\section*{Heater alignment between waveguide and doping: limits and scaling}

I align a heater layer $C$ on a silicon photonics wafer to two earlier layers, the waveguide layer $A$ and the doping layer $B$. I want the larger of the two overlay variances, $C$ to $A$ and $C$ to $B$, to be as small as possible. I work with one component, along a fixed wafer diameter, and write $a,b,c$ for the placement errors of the three layers at one site.

\subsection*{Premises and the optimum}

Let $\delta=b-a$ have mean zero and variance $D^2$. I place $C$ at the weighted mean of the earlier layers, with an error $e$:
\begin{equation}
c=wa+(1-w)b+e .
\end{equation}
The error $e$ has mean zero, is independent of $\delta$, and has a variance $s^2$ that does not depend on $w$. Subtracting $a$ and $b$ in turn gives
\begin{equation}
c-a=(1-w)\delta+e,\qquad c-b=-w\delta+e .
\end{equation}
The cross terms average to zero, so
\begin{equation}
V_A=s^2+(1-w)^2D^2,\qquad V_B=s^2+w^2D^2 .
\end{equation}
The larger of two numbers is at least their mean. Therefore
\begin{equation}
\max(V_A,V_B)\ge s^2+D^2\left[\tfrac14+\left(w-\tfrac12\right)^2\right]\ge s^2+\tfrac14D^2 .
\end{equation}
Both equalities hold at $w=1/2$, and for $D>0$ the second holds nowhere else. Equal weights are the optimum. If I align to $A$ alone, $w=1$ and the larger variance is $V_B=s^2+D^2$. The two standard deviations to compare are
\begin{equation}
\sigma_c=\sqrt{s^2+D^2/4},\qquad \sigma_1=\sqrt{s^2+D^2} .
\end{equation}
The price is paid by layer $A$, whose variance rises from $s^2$ to $s^2+D^2/4$.

\subsection*{Dimensional analysis}

The inputs are two lengths, $D$ and $s$, and a pure number $w$. Hence $\max(V_A,V_B)/s^2$ depends on $w$ and $r=D/s$ alone. The optimum weight is a pure number that contains neither length, so one pair of weights serves every site, even if $D$ varies over the wafer. The benefit is a function of $r$:
\begin{equation}
\rho(r)=\frac{\sigma_c}{\sigma_1},\qquad \rho^2=\frac{1+r^2/4}{1+r^2}=\frac14+\frac{3}{4(1+r^2)} .
\end{equation}
The last form shows that $\rho$ falls steadily from 1 to $1/2$ as $r$ grows.

\subsection*{Small and large $D/s$}

For $D\ll s$ I expand the square roots in $r$:
\begin{equation}
\sigma_c\simeq s+\frac{D^2}{8s},\qquad \sigma_1\simeq s+\frac{D^2}{2s},\qquad \rho\simeq1-\frac38r^2 .
\end{equation}
The benefit is of second order in $D$. For $D\gg s$ I take $D$ out of the roots and expand in $1/r$:
\begin{equation}
\sigma_c\simeq\frac D2+\frac{s^2}{D},\qquad \sigma_1\simeq D+\frac{s^2}{2D},\qquad \rho\simeq\frac12+\frac{3}{4r^2} .
\end{equation}

The two terms in $\sigma_1^2$ are equal at $r=1$, those in $\sigma_c^2$ at $r=2$. Between these I place the crossover of the benefit where $\rho^2$ equals $1/2$, the geometric mean of its limits 1 and $1/4$. This gives $r=\sqrt2$. The choice is also the symmetry point of
\begin{equation}
\rho(r)\,\rho(2/r)=\tfrac12 ,
\end{equation}
which follows by substitution and maps the small regime onto the large one.

\subsection*{Errors in the weight}

With $w=1/2+u$ the larger of $|w|$ and $|1-w|$ is $1/2+|u|$, so
\begin{equation}
\max(V_A,V_B)=s^2+\tfrac14D^2+D^2|u|+D^2u^2 .
\end{equation}
The minimum is a kink, and a small weight error costs variance in first order. For weights between 0 and 1, $|u|\le1/2$, and the linear term is at least twice the quadratic one.

At the other end I set $w=1-v$ with small positive $v$. Then $V_B$ drops by $2vD^2$ to first order, while $V_A$ rises by $v^2D^2$. The first step away from single-layer alignment thus gains in first order and costs in second.

\subsection*{A thermal model for $D$}

Now I let $D$ depend on position. Layers $A$ and $B$ are exposed near 293 K at slightly different wafer temperatures. I assume that each exposure finds the wafer at a uniform temperature, that the wafer expands freely about its centre like bulk silicon, and that no scale correction is applied to $A$ or $B$. A pattern printed at coordinate $x$ while the wafer is warmer by $\theta$ than a reference temperature sits at $x/(1+\alpha\theta)$ once the wafer is back at the reference. To first order in $\alpha$, the two layers then differ by $-\alpha x(\theta_B-\theta_A)$.

Let $\theta_B-\theta_A$ have mean zero and standard deviation $\tau$, and let an independent, position-free contribution have mean zero and standard deviation $D_0$. At distance $R=|x|$ from the centre
\begin{equation}
D^2=D_0^2+(\alpha\tau R)^2 .
\end{equation}
Layer $C$ is aligned site by site, with the same $s$ everywhere. The new length $R_0=D_0/(\alpha\tau)$ separates two regimes:
\begin{equation}
D\simeq D_0+\frac{(\alpha\tau R)^2}{2D_0}\quad(R\ll R_0),\qquad
D\simeq\alpha\tau R+\frac{D_0^2}{2\alpha\tau R}\quad(R\gg R_0).
\end{equation}
The ratio $r$ reaches a chosen value $k$ at
\begin{equation}
R_k=\frac{\sqrt{k^2s^2-D_0^2}}{\alpha\tau},\qquad ks\ge D_0 .
\end{equation}
If $ks<D_0$, the whole wafer already lies above $r=k$.

\subsection*{Numbers}

I use $\alpha=2.6$ ppm/K for silicon (compiled value, Kaye and Laby Online (NPL), 293 K) and the assumed parameters $\tau=0.05$ K, $D_0=4$ nm and $s=6$ nm. The thermal term grows by 0.130 nm per millimetre of radius, and $R_0=30.8$ mm. The crossovers $r=1$, $\sqrt2$ and 2 lie at 34.4 mm, 57.6 mm and 87.0 mm. Three sites, one in each range of $r$ set by the values 1 and 2, give:

\begin{center}
\begin{tabular}{cccccc}
$R$ (mm) & $D$ (nm) & $r$ & $\sigma_1$ (nm) & $\sigma_c$ (nm) & $\rho$\\ \hline
10 & 4.21 & 0.701 & 7.33 & 6.36 & 0.868\\
60 & 8.77 & 1.46 & 10.6 & 7.43 & 0.699\\
140 & 18.6 & 3.11 & 19.6 & 11.1 & 0.566
\end{tabular}
\end{center}

As a check on the expansions, the two-term small-$r$ form gives $\sigma_c=6.37$ nm at the innermost site, and the two-term large-$r$ form gives 11.2 nm at the outermost. If I misset the weights to 0.55 and 0.45, the larger standard deviation at the outermost site rises from 11.1 nm to 11.9 nm.

\subsection*{When two sets of marks cost extra}

Suppose that using both layers adds an independent error of variance $q^2$, absent when I align to $A$ alone. The compromise still has the smaller worst variance if
\begin{equation}
s^2+q^2+\tfrac14D^2<s^2+D^2
\quad\Longleftrightarrow\quad q<\tfrac{\sqrt3}{2}D .
\end{equation}
The common error $s$ cancels, so this boundary is set by $D$ alone. In the thermal model it becomes a radius,
\begin{equation}
R_q=\frac{\sqrt{4q^2/3-D_0^2}}{\alpha\tau},\qquad q\ge\tfrac{\sqrt3}{2}D_0 .
\end{equation}
With an assumed $q=5$ nm I find $R_q=32.0$ mm. Inside this radius alignment to one layer has the smaller worst variance; outside it the compromise does. Each of the radii $R_0$, $R_k$ and $R_q$ scales as $1/\tau$, so halving the temperature spread doubles them all.

Alignment to $A$ alone is compared with the compromise, without and with the extra error $q$, in the figure, which shows the larger standard deviation against $R$ for $\alpha=2.6$ ppm/K, $\tau=0.05$ K, $D_0=4$ nm, $s=6$ nm and $q=5$ nm. Without the extra error the compromise lies lower at every radius, and its lead widens towards the edge. With it, the compromise starts above the single-layer curve and crosses it at $R_q=32.0$ mm.

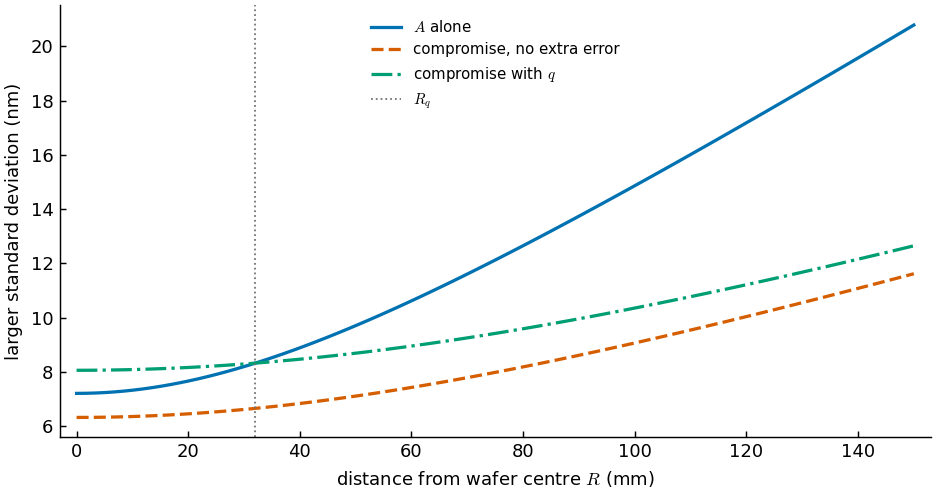

